# Bending of the Weibull plot when one layer saturates

**What is being counted.** The gate stack has two layers, $i=1$ and $i=2$. A square grid divides its area into $N$ columns. Each column holds $n_1\ge 1$ cells in layer 1 and, in line with them, $n_2\ge 1$ cells in layer 2. The premises are:

1. A cell of layer $i$ is occupied by a defect at time $t$ with probability
$$p_i(t)=1-e^{-x_i},\qquad x_i=\left(\frac{t}{T_i}\right)^{a_i},\qquad a_i>0 .$$
2. Cells are occupied independently of each other, and an occupied cell stays occupied.
3. A column breaks down when all its $n_1+n_2$ cells are occupied. The stack breaks down with its first column.
4. $T_i$ and $a_i$ are constants. In particular, filling layer 1 does not change the rate at which layer 2 fills.
5. $T_1\ll T_2$, so layer 1 is the one that saturates first.

The symbol $\ll$ stands for a limit at fixed $a_i$ and $n_i$: $t\ll T_i$ means $x_i\to0$, and $t\gg T_i$ means $x_i\to\infty$. The weibit is $W=\ln[-\ln(1-F)]$, where $F(t)$ is the probability that the stack has failed by time $t$. The local slope is $s=dW/d\ln t$.

**Why the occupations may simply be multiplied.** Breakdown of a column is an event in time, whereas $p_i(t)$ describes a state at time $t$. Premise 2 joins the two. Since no cell empties again, a column has broken down by time $t$ exactly when all its cells are occupied at time $t$. Independence then gives the column probability
$$q=p_1^{\,n_1}p_2^{\,n_2}.$$
The stack survives if all $N$ columns survive, so $1-F=(1-q)^N$. Taking the logarithm twice gives
$$W=\ln N+\ln[-\ln(1-q)] . \tag{1}$$
No approximation has entered so far.

**Where the inner logarithm goes.** The plot is easier to read after $-\ln(1-q)$ has been replaced by $q$. Two elementary bounds give the price. The series $-\ln(1-q)=q+q^2/2+\dots$ has positive terms, so $-\ln(1-q)\ge q$. The inequality $\ln y\le y-1$ at $y=1/(1-q)$ gives $-\ln(1-q)\le q/(1-q)$. Define
$$W_0=\ln N+n_1\ln p_1+n_2\ln p_2 . \tag{2}$$
Dividing the two bounds by $q$ and taking logarithms yields
$$0\le W-W_0\le-\ln(1-q). \tag{3}$$
The condition is therefore a small *column* probability $q$. The failure probability $F$ of the whole stack need not be small, because $Nq$ may be of order one while $q$ is tiny.

**The derivative, written out.** From $dx_i/d\ln t=a_ix_i$ it follows that
$$\frac{d\ln p_i}{d\ln t}=\frac{e^{-x_i}}{1-e^{-x_i}}\,a_ix_i=a_i\,g(x_i),\qquad g(x)=\frac{x}{e^x-1}.$$
The slope of $W_0$ is therefore
$$s_0=a_1n_1\,g(x_1)+a_2n_2\,g(x_2). \tag{4}$$
Each layer contributes its own term, weighted by a factor $g$ that measures how far the layer is from saturation. Differentiating (1) instead of (2) multiplies this by one further factor:
$$s=C\,s_0,\qquad C=\frac{q}{(1-q)\,[-\ln(1-q)]} . \tag{5}$$
The two bounds on $-\ln(1-q)$ give $1\le C\le 1/(1-q)$, so $C\to1$ as $q\to0$.

**Three properties of $g$ that carry the argument.**

- *It decreases.* Its reciprocal is $1/g(x)=\int_0^1e^{xu}\,du$, which grows with $x$.
- *It starts at 1.* The inequality $e^x-1\ge x$ gives $g\le1$. The identity $g(x)+x/2=(x/2)\coth(x/2)$, together with $\tanh y\le y$ for $y\geq 0$, gives $g\ge1-x/2$. Hence
$$1-\frac{x}{2}\le g(x)\le1 . \tag{6}$$
- *It ends at 0.* As $x\to\infty$ the exponential outgrows the numerator.

Both $x_1$ and $x_2$ grow with $t$, so $s_0$ falls steadily with time. The curve $W_0$ against $\ln t$ is concave throughout.

**The early slope.** Let $t\ll T_1$. Then $x_1\to0$. Since $T_1<T_2$, also $x_2=(t/T_2)^{a_2}<(t/T_1)^{a_2}\to0$. Both factors $g$ tend to 1, $q$ tends to 0 and $C$ tends to 1. Therefore
$$s\to a_1n_1+a_2n_2\qquad(t\ll T_1).$$

**The late slope, and why it can be reached.** Let $T_1\ll t\ll T_2$. Now $x_1\to\infty$ and $x_2\to0$, so $g(x_1)\to0$ and $g(x_2)\to1$. The column probability is still small: $q\le p_2^{\,n_2}\le x_2^{\,n_2}\to0$, so again $C\to1$. Therefore
$$s\to a_2n_2\qquad(T_1\ll t\ll T_2).$$
The window exists once $T_2/T_1$ is large enough. At $t=\sqrt{T_1T_2}$, for example, $x_1=(T_2/T_1)^{a_1/2}$ and $x_2=(T_1/T_2)^{a_2/2}$. These go to infinity and to zero as $T_2/T_1\to\infty$.

Equations (4) and (6) also show how the late slope is approached:
$$-\tfrac12a_2n_2x_2\le s_0-a_2n_2\le a_1n_1\,g(x_1).$$
The upper bound is what remains of layer 1, and the lower bound is the onset of saturation in layer 2.

**A slope does not fix a line.** Locating the meeting point of the asymptotes also requires their heights. Write
$$\frac{p_i}{x_i}=\frac{1-e^{-x_i}}{x_i}=e^{-x_i/2}\,\frac{\sinh(x_i/2)}{x_i/2}.$$
Since $\sinh y\ge y$ for $y\ge0$ and $1-e^{-x}\le x$,
$$-\frac{x_i}{2}\le\ln p_i-\ln x_i\le0 . \tag{7}$$
So $\ln p_i$ may be replaced by $a_i\ln(t/T_i)$ for an unsaturated layer, with an error that vanishes. For the saturated layer, $\ln p_1\to0$. Inserted in (2), these replacements give the two asymptotes
$$W_{\rm early}=\ln N+a_1n_1\ln\frac{t}{T_1}+a_2n_2\ln\frac{t}{T_2},$$
$$W_{\rm late}=\ln N+a_2n_2\ln\frac{t}{T_2}.$$
By (3) they are asymptotes of $W$ as well, because $q\to0$ in both regimes.

**The meeting point.** Subtraction leaves $W_{\rm early}-W_{\rm late}=a_1n_1\ln(t/T_1)$. As $a_1n_1>0$, this vanishes at $t=T_1$ and nowhere else. The common height there is
$$\boxed{W_{\rm c}=\ln N+a_2n_2\ln\frac{T_1}{T_2}} \tag{8}$$
The quantities $a_1$ and $n_1$ are absent from (8). Layer 1 sets the time of the corner through $T_1$ and the change of slope through $a_1n_1$. The height measures how rarely the $n_2$ cells of layer 2 are all occupied at that time.

**The curve does not pass through its corner.** At $t=T_1$ one has $x_1=1$ and $p_1=1-1/e$, so (2) and (8) give
$$W_0(T_1)-W_{\rm c}=n_1\ln\left(1-\frac1e\right)+n_2\ln\frac{p_2(T_1)}{x_2(T_1)} .$$
By (7) the last term lies between $-n_2x_2(T_1)/2$ and 0, and it vanishes as $T_1/T_2\to0$. The first term stays. The curve runs below the corner by 0.459 weibits for each cell of layer 1 in a column.

**How wide the bend is.** The part of the slope due to layer 1 depends on time through $x_1$ alone. It has dropped to half its early value when $e^{x_1}-1=2x_1$, that is, at $x_1=$ 1.26, or $t=x_1^{1/a_1}T_1$. It falls from $9/10$ to $1/10$ of its early value while $x_1$ goes from 0.207 to 3.61. In time this is a factor
$$\left(\frac{x_1^{(1/10)}}{x_1^{(9/10)}}\right)^{1/a_1},$$
where the superscripts name the remaining fraction. A small $a_1$ stretches the bend, and the ratio $T_2/T_1$ must then be larger before the late slope is reached.

**What area does.** In (1) the number of columns enters as the additive term $\ln N$. A larger area lifts the whole plot and leaves the corner at $t=T_1$. The corner lies below $W=0$, where $F=1-1/e$, if
$$N<\left(\frac{T_2}{T_1}\right)^{a_2n_2}.$$
Now hold $F$ fixed and vary $N$. Then $0=d\ln N+s\,d\ln t$, so
$$\frac{d\ln t}{d\ln N}=-\frac1s . \tag{9}$$
The area exponent of the lifetime bends together with the plot. It is $-1/(a_2n_2)$ on the late branch and $-1/(a_1n_1+a_2n_2)$ on the early one.

**Which way a straight extrapolation errs.** Since $\ln p_1\le0$ and $\ln p_2\le\ln x_2$, equation (2) gives $W_0\le W_{\rm late}$ at every time. Both rise with $t$, so the late line reaches a given weibit before $W_0$ does. Extended down to a small failure fraction $F_*$, the late line predicts the lifetime
$$t_{\rm late}=T_2\left[\frac{-\ln(1-F_*)}{N}\right]^{1/(a_2n_2)}, \tag{10}$$
which is shorter than the one that follows from $W_0$.

**Illustration: defect-rich ZrO₂ on a strong SiON interlayer.** Take a model stack of this kind, with ZrO₂ as layer 1 and SiON as layer 2. "Defect-rich" and "strong" are expressed by $T_1\ll T_2$. The gate is a square of side 10000 nm, and the layers are 3 nm and 2 nm thick. The following parameters are assumed:

- cubic cells of edge 1 nm in both layers;
- $T_1=$ 1000 s and $T_2=$ 10⁸ s;
- $a_1=$ 0.8 and $a_2=$ 1.1.

All results below belong to this model. The geometry gives $n_1=$ 3, $n_2=$ 2 and $N=$ 1.00 × 10⁸. The limiting slopes are
$$a_1n_1+a_2n_2=4.60,\qquad a_2n_2=2.20.$$
The asymptotes meet at $t=T_1$ and, by (8), at $W_{\rm c}=$ −6.91, which corresponds to a failure fraction of 0.00100. Equations (2) and (4) give the curve itself:

| Time (s) | Weibit $W_0$ | Local slope $s_0$ |
|---|---|---|
| 10 | −28.1 | 4.57 |
| 1000 | −8.28 | 3.60 |
| 20000 | −0.317 | 2.20 |

At $t=T_1$ the curve lies 1.38 weibits below the corner, and the failure fraction is 2.53 × 10⁻⁴. By (3), replacing $W$ by $W_0$ changes the weibit by at most 7.28 × 10⁻⁹ at the latest time in the table, and by less at earlier times because $q$ grows with $t$. The contribution of layer 1 to the slope is halved at 1330 s. Its fall from $9/10$ to $1/10$ spans a factor of 35.7 in time.

For a target failure fraction $F_*=$ 10⁻⁶, solving (2) for the time gives 247 s. The extended late line (10) gives 43.3 s. The straight extrapolation thus underestimates the model's lifetime by a factor of 5.71, because it misses the steeper branch on which both layers still have to fill.

The plot below shows $W_0$ and its two asymptotes for this stack, with $N=$ 1.00 × 10⁸, $n_1=$ 3, $n_2=$ 2, $a_1=$ 0.8, $a_2=$ 1.1, $T_1=$ 1000 s and $T_2=$ 10⁸ s. The curve leaves the early line, passes below the corner at $t=T_1$ and joins the late line. At the weibit of the target $F_*$, the horizontal gap between the late line and the curve is the error of the straight extrapolation.

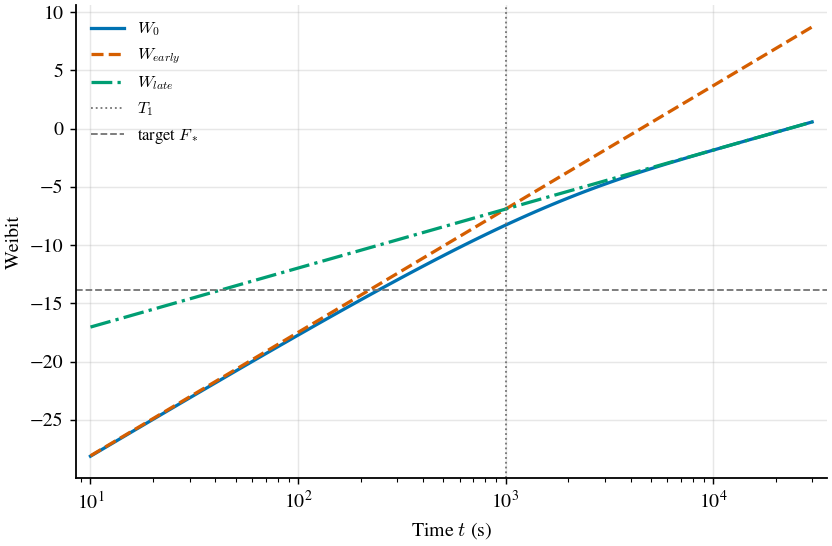

